The model crystal below has one polar displacement $u$ per cell, with a double-well energy whose curvature at $u=0$ is $-A$ when there is no field. Electrons screen the mode with permittivity $\varepsilon_\infty=5$. The parameters are round numbers, not those of a material, and the polarization is uniform. Each state is held stationary by its own electric field $E$ and displacement field $D$. "Fixed $E$" means that $E$ is held while $u$ is disturbed; "fixed $D$" means that the free charge on the plates is held.

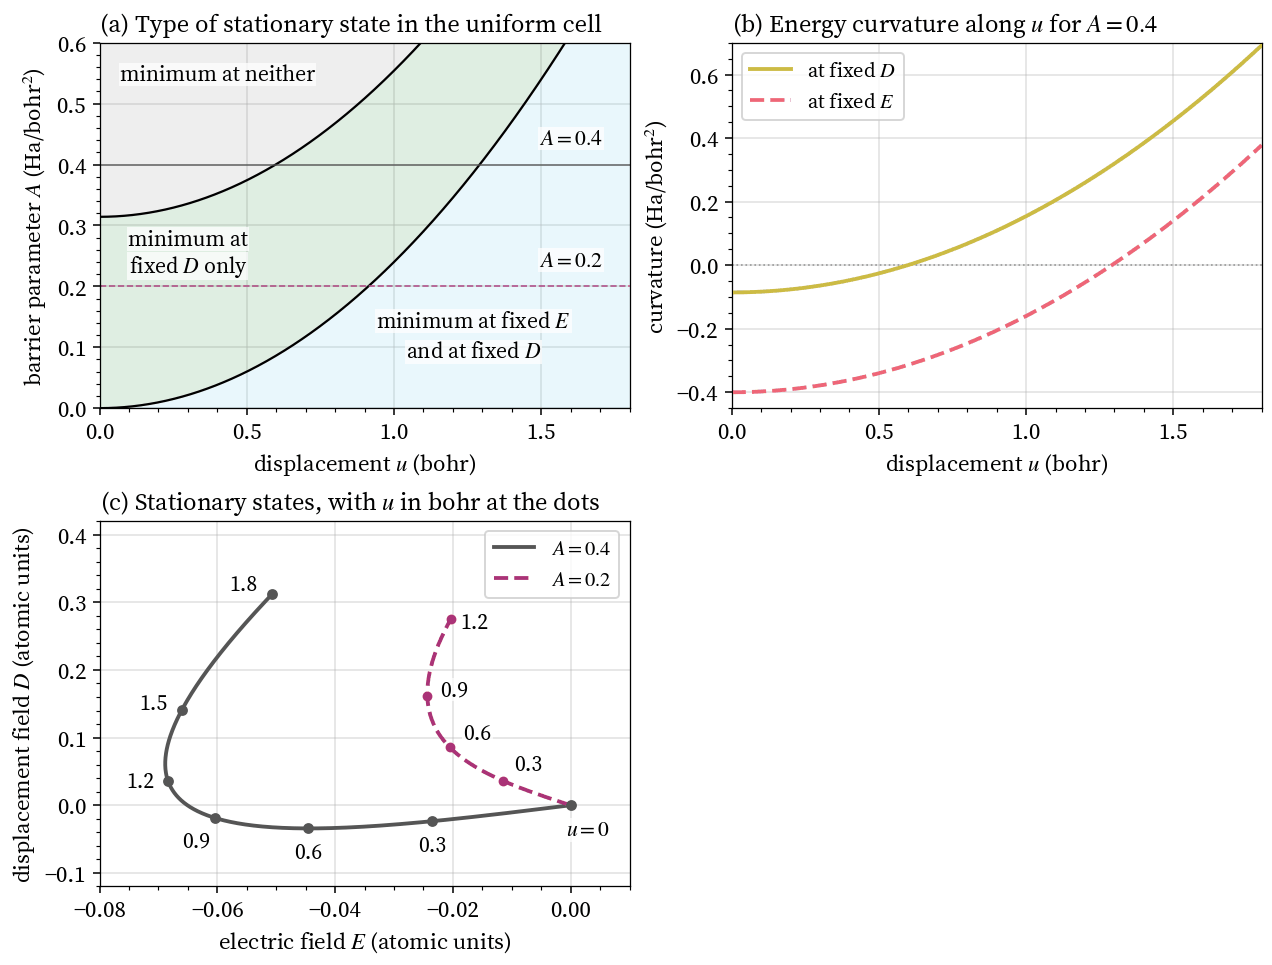

**1. Follow the grey curve in (c) from $u=0$. It runs level at one point and upright at another. What happens in (b) at these two displacements?**

At each, one of the curvatures passes through zero. The level point lies at the dot marked 0.6, where the solid curve in (b) crosses the dotted line. The upright point lies between two dots, and the zero of the dashed curve tells you where.

The reason is a balance of forces. Let $Z$ be the charge of the mode, and $k_E$ and $k_D$ the curvatures at fixed $E$ and fixed $D$. A small step $du$ along the stationary states needs an extra driving force equal to stiffness times step:

$$k_E\,du=Z\,dE,\qquad k_D\,du=\frac{Z\,dD}{\varepsilon_\infty}.$$

In the second equation, the electrons screen the force that $D$ exerts. If a stiffness vanishes, the next step needs no change of the corresponding field, and the curve in (c) turns.

**2. A spectroscopist knows only the two curvatures at $u=1.5$ bohr for $A=0.4$. Can she predict what a capacitance measurement would give?**

Yes. A capacitance measurement with small changes of voltage gives the static permittivity $\varepsilon=dD/dE$, the slope in (c). Dividing the two balances gives

$$\varepsilon=\varepsilon_\infty\,\frac{k_D}{k_E}.$$

In (b), the solid curve at $u=1.5$ is a little more than three times as high as the dashed one, so $\varepsilon$ should be about 16.

Now test this in (c) without using (b). Take the dots on either side, 1.2 and 1.8, and divide the change in $D$ by the change in $E$ over this same interval of $u$. The changes are about 0.28 and 0.018, and their ratio is again about 16.

For a stable state, both curvatures are accessible through vibrations. A long-wavelength transverse vibration leaves the macroscopic $E$ unchanged, while a longitudinal one leaves $D$ unchanged. With the same effective mass, the curvatures are proportional to the squared frequencies, so

$$\frac{\varepsilon}{\varepsilon_\infty}=\frac{\omega_{\rm LO}^2}{\omega_{\rm TO}^2}.$$

This is the Lyddane–Sachs–Teller relation: two frequencies and an optical constant replace the static electrical measurement. Here it is applied to a state under bias. The fields on the grey curve would break down real insulators, so this example shows the connection rather than a feasible experiment.

**3. The grey curve also has a positive slope between $u=0$ and the dot 0.6. How can (c) alone show that these states are less stable than the one at 1.5?**

Use the order of the dots as well as the slope. From $u=0$ to 0.6, both $E$ and $D$ fall as $u$ increases. By the force balances, both curvatures are therefore negative. Beyond the upright point, both fields rise with $u$, and both curvatures are positive.

The sign of the slope is the same in the two cases because a ratio loses a common sign. The size of the slope still tells them apart, once $\varepsilon_\infty$ is known. Holding $D$ always adds stiffness, so $k_D$ lies above $k_E$. If both are positive, their ratio $k_D/k_E$ exceeds 1 and $\varepsilon$ exceeds 5, as at $u=1.5$. If both are negative, $k_D$ is the one nearer zero, and $\varepsilon$ lies between 0 and 5. Near the origin the slope is about 1, less than the electrons alone would give: the mark of a state that is a minimum under neither constraint.

Between the two turning points, $D$ rises while $E$ falls. There the permittivity is negative, and the uniform state is a minimum only at fixed $D$.

**4. Can the stability map (a) be used as a permittivity meter? Try $A=0.2$ at $u=0$.**

It can, with a ruler held upright. The height of the lower boundary minus $A$ is $k_E$; the height of the upper boundary minus $A$ is $k_D$. At the chosen point, the lower boundary is 0.20 below and the upper one about 0.11 above. Hence

$$\varepsilon\approx5\times\frac{0.11}{-0.20}\approx-2.8.$$

The magenta curve in (c) provides the electrical check. From the origin to its first dot, $D$ rises by about 0.036 while $E$ falls by about 0.012, a slope of $-3$. This is an average over a finite step, and the curve steepens along the way, so a slightly larger magnitude is expected.

The ruler also reveals a line that is not drawn. Halfway up the green band, the two distances are equal and opposite, so $\varepsilon=-\varepsilon_\infty=-5$ at every $u$. Other values of $\varepsilon$ likewise lie on vertically shifted copies of the boundaries.

To measure such a negative value, one would have to set the charge and read the voltage, while also keeping the polarization uniform. A sideways pattern of opposite polarizations can avoid much of the electrostatic cost that stabilizes the green states.